# Logarithmic roughness of a growing surface, in six problems

Dear colleague,

Your solid-on-solid simulation deposits atoms at random and lets an arrival at a step edge knock an edge atom down to the lower terrace. If its coarse-grained height obeys the linear equation derived below, the squared width grows as the logarithm of time and saturates at a value set by the logarithm of the system size. Each problem supplies one piece of that result.

**Conventions.** The surface is a periodic square of side $L$, with site spacing $a$ and layer height $c$. Each site receives $F$ atoms per unit time. The height $h(\mathbf x,t)$ is measured from the mean deposited height $Fct$, and growth starts flat. The squared width $W^2$ is the spatial variance of $h$, averaged over runs. Modes with $0<|\mathbf q|\le q_c$ are kept.

## Problem 1. From knockout to a growth equation

Arrivals are independent Poisson events. There is no desorption and there are no voids. Find the linear growth equation and its noise strength.

**Solution.** Knockout moves material sideways, so it enters as the divergence of a current $\mathbf J$. On a flat surface symmetry gives $\mathbf J=0$. At first order in the slope, the rotations and reflections of the square lattice leave one form, $\mathbf J=-\nu\nabla h$. Downhill transport means $\nu>0$. I drop higher derivatives, nonlinear terms and the noise of the knockout moves themselves; these are premises of the model. Conservation of material then gives the Edwards–Wilkinson equation

$$\partial_t h=\nu\nabla^2h+\eta .$$

For the noise, count the arrivals on an area $A$ during a time $t$. Their mean number is $FAt/a^2$, and a Poisson number has a variance equal to its mean. Each atom adds a volume $a^2c$, so the variance of the deposited volume is

$$(a^2c)^2\,\frac{FAt}{a^2}=Fa^2c^2\,At .$$

White noise with

$$\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t')$$

gives $2D\,At$ for the same quantity. Hence $2D=Fa^2c^2$.

## Problem 2. The power in one mode

Write $h=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$ and find $\langle|h_{\mathbf q}|^2\rangle$.

**Solution.** Each mode relaxes independently:

$$h_{\mathbf q}(t)=\int_0^t e^{-\nu q^2(t-s)}\eta_{\mathbf q}(s)\,ds .$$

With $\eta_{\mathbf q}=L^{-2}\int\eta\,e^{-i\mathbf q\cdot\mathbf x}d^2x$, the noise correlation is $\langle\eta_{\mathbf q}(s)\eta^*_{\mathbf q}(s')\rangle=(2D/L^2)\,\delta(s-s')$. Therefore

$$\langle|h_{\mathbf q}|^2\rangle=\frac{2D}{L^2}\int_0^t e^{-2\nu q^2(t-s)}ds=\frac{D}{\nu L^2q^2}\left(1-e^{-2\nu q^2t}\right).$$

By Parseval's theorem, $W^2$ is the sum of this expression over the retained modes. The mode $\mathbf q=0$ is absent because it shifts the whole surface without changing its variance.

## Problem 3. Growth before the surface feels its size

Let $L\to\infty$ at fixed $t$. Find $W^2$ for $2\nu q_c^2t\gg1$.

**Solution.** The sum becomes $L^2\int d^2q/(2\pi)^2$. The angular integral gives $2\pi$, so

$$W^2=\frac{D}{2\pi\nu}\int_0^{q_c}\frac{dq}{q}\left(1-e^{-2\nu q^2t}\right).$$

Substitute $u=2\nu q^2t$, for which $dq/q=du/(2u)$, and set $U=2\nu q_c^2t$:

$$W^2=\frac{D}{4\pi\nu}\int_0^U\frac{1-e^{-u}}{u}\,du .$$

Integration by parts turns the integral into

$$(1-e^{-U})\ln U-\int_0^U e^{-u}\ln u\,du .$$

As $U$ grows, the last integral tends to $-\gamma$, where $\gamma$ is Euler's constant, and $e^{-U}\ln U$ tends to zero. Thus

$$W^2\simeq\frac{D}{4\pi\nu}\left[\ln(2\nu q_c^2t)+\gamma\right].$$

## Problem 4. Saturation

Now let $t\to\infty$ at fixed $L$. Find $W^2_{\rm sat}$ for $q_cL\gg1$.

**Solution.** The exponentials vanish. With $\mathbf q=2\pi\mathbf n/L$, where $\mathbf n$ has integer components, and $R=q_cL/2\pi$,

$$W^2_{\rm sat}=\frac{D}{4\pi^2\nu}\sum_{0<|\mathbf n|\le R}\frac1{n^2}.$$

Let $N(r)$ be the number of nonzero integer vectors with length at most $r$. Placing a unit square around each lattice point shows that $N(r)=\pi r^2+E(r)$, where $|E(r)|$ is bounded by a constant times $r$ for $r\ge1$. Summation by parts gives

$$\sum_{0<|\mathbf n|\le R}\frac1{n^2}=\frac{N(R)}{R^2}+2\int_1^R\frac{N(r)}{r^3}\,dr=2\pi\ln R+C+O(1/R).$$

The area term $\pi r^2$ supplies the logarithm. The error term supplies a convergent integral, which enters the constant $C$. This $C$ is Sierpiński's constant,

$$C=\pi\ln\frac{4\pi^3e^{2\gamma}}{\Gamma(1/4)^4},$$

with the value 2.585. Hence

$$W^2_{\rm sat}\simeq\frac{D}{2\pi\nu}\left[\ln\frac{q_cL}{2\pi}+\frac{C}{2\pi}\right].$$

The prefactor is twice that of the growth law because $L$ enters where $\sqrt t$ did.

## Problem 5. Exponents, and a difference without a cutoff

Define $\beta$ and $\alpha$ as the limiting logarithmic slopes of $W$ against $t$ and of $W_{\rm sat}$ against $L$. Find both. Then find how much squared width remains to be gained at time $t$.

**Solution.** Both laws have the form $W^2=Ay+B$, with $y=\ln t$ or $y=\ln L$. Hence

$$\frac{d\ln W}{dy}=\frac{A}{2W^2}\to0 ,$$

because $W^2$ grows without bound. For $\beta$, the limit $L\to\infty$ is taken before $t\to\infty$. The result is $\alpha=\beta=0$: the surface roughens, but more slowly than any positive power.

For the second part, subtract the growth law from the saturation law in the window $1/(2\nu q_c^2)\ll t\ll L^2/(8\pi^2\nu)$:

$$W^2_{\rm sat}-W^2(t)\simeq\frac{D}{4\pi\nu}\left[\ln\frac{L^2}{8\pi^2\nu t}+\frac C\pi-\gamma\right].$$

The cutoff has cancelled. The mode sum shows why:

$$W^2_{\rm sat}-W^2(t)=\frac{D}{4\pi^2\nu}\sum_{\mathbf n\ne0}\frac{e^{-\tau n^2}}{n^2},\qquad \tau=\frac{8\pi^2\nu t}{L^2}.$$

The exponential suppresses the short waves when $2\nu q_c^2t\gg1$, so the sum may be extended to all nonzero $\mathbf n$.

## Problem 6. Your simulation

Your lattice has 512 by 512 sites. Suppose the run-averaged squared width is 0.22 squared layers after 10 deposited layers and 0.30 after 100. These are invented readings, treated as free of sampling error. Find $\nu$, the saturated width, and the deposit at which the logarithmic growth line meets saturation.

**Solution.** Measure length in sites, height in layers and time in deposited layers, $\theta=Ft$. Problem 1 then gives $D=1/2$. The growth law has slope $D/(4\pi\nu)$ against $\ln\theta$, so

$$\nu=\frac{D\ln(\theta_2/\theta_1)}{4\pi\,(W_2^2-W_1^2)} .$$

The readings give $\nu$ = 1.15 in units of $Fa^2$.

Next, check the window. With an assumed cutoff of 3.5 inverse sites, $2\nu q_c^2\theta_1$ is 281. At the later reading, $L^2/(8\pi^2\nu\theta_2)$ is 29.0. Both exceed ten, so I use the asymptotic laws.

Now add the remaining gain from Problem 5 to the later reading. The result needs no value of the cutoff:

| Quantity | Value |
|---|---|
| Slope of $W^2$ against $\ln\theta$ | 0.0347 squared layers |
| Remaining gain after the later reading | 0.126 squared layers |
| Saturated $W^2$ | 0.426 squared layers |
| Saturated $W$ | 0.652 layers |

Replacing the asymptotic gain by the direct sum over modes gives a saturated $W^2$ of 0.426 squared layers.

The growth line meets the saturation value when the bracket in Problem 5 vanishes:

$$\theta_\times=\frac{L^2}{8\pi^2\nu}\,e^{C/\pi-\gamma},$$

with $\nu$ in the same lattice units. This is 3710 deposited layers.

The mode sum of Problem 5, subtracted from the saturated $W^2$, is compared here with the logarithmic growth law, for a lattice of 512 by 512 sites and $\nu$ = 1.15 in units of $Fa^2$. The two agree closely at early times, but the mode sum bends below the straight line before $\theta_\times$ and approaches the plateau smoothly from below. The crossing therefore marks a gradual crossover, not a sudden stop of the growth.

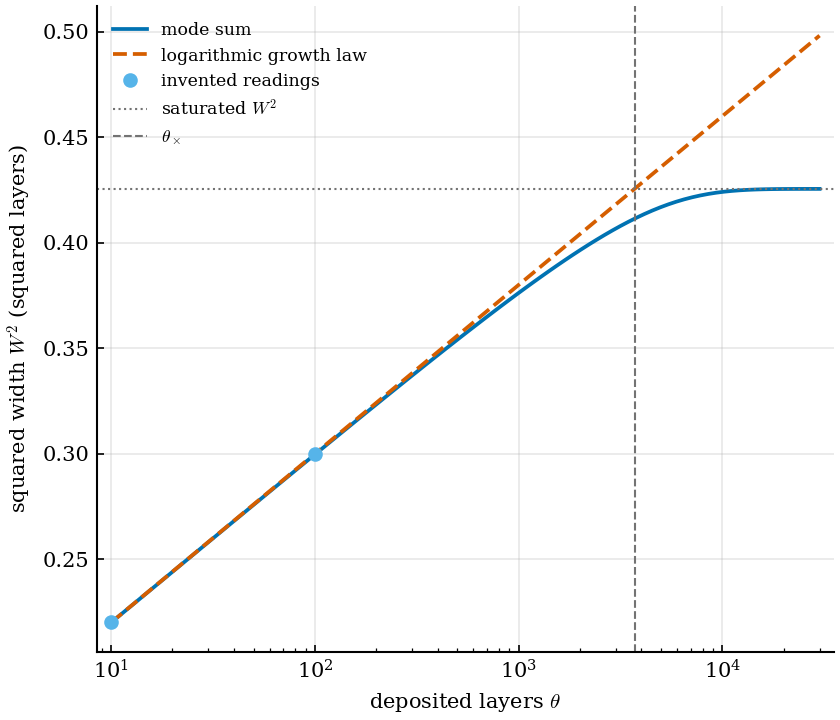

Doubling the side of the lattice multiplies $\theta_\times$ by four but raises the saturated $W^2$ by $(D/2\pi\nu)\ln2$, which is 0.0482 squared layers. To test the model on your lattice, plot $W^2$ against $\ln\theta$: the slope fixes $\nu$, and the height of the plateau above the later reading then contains no free parameter.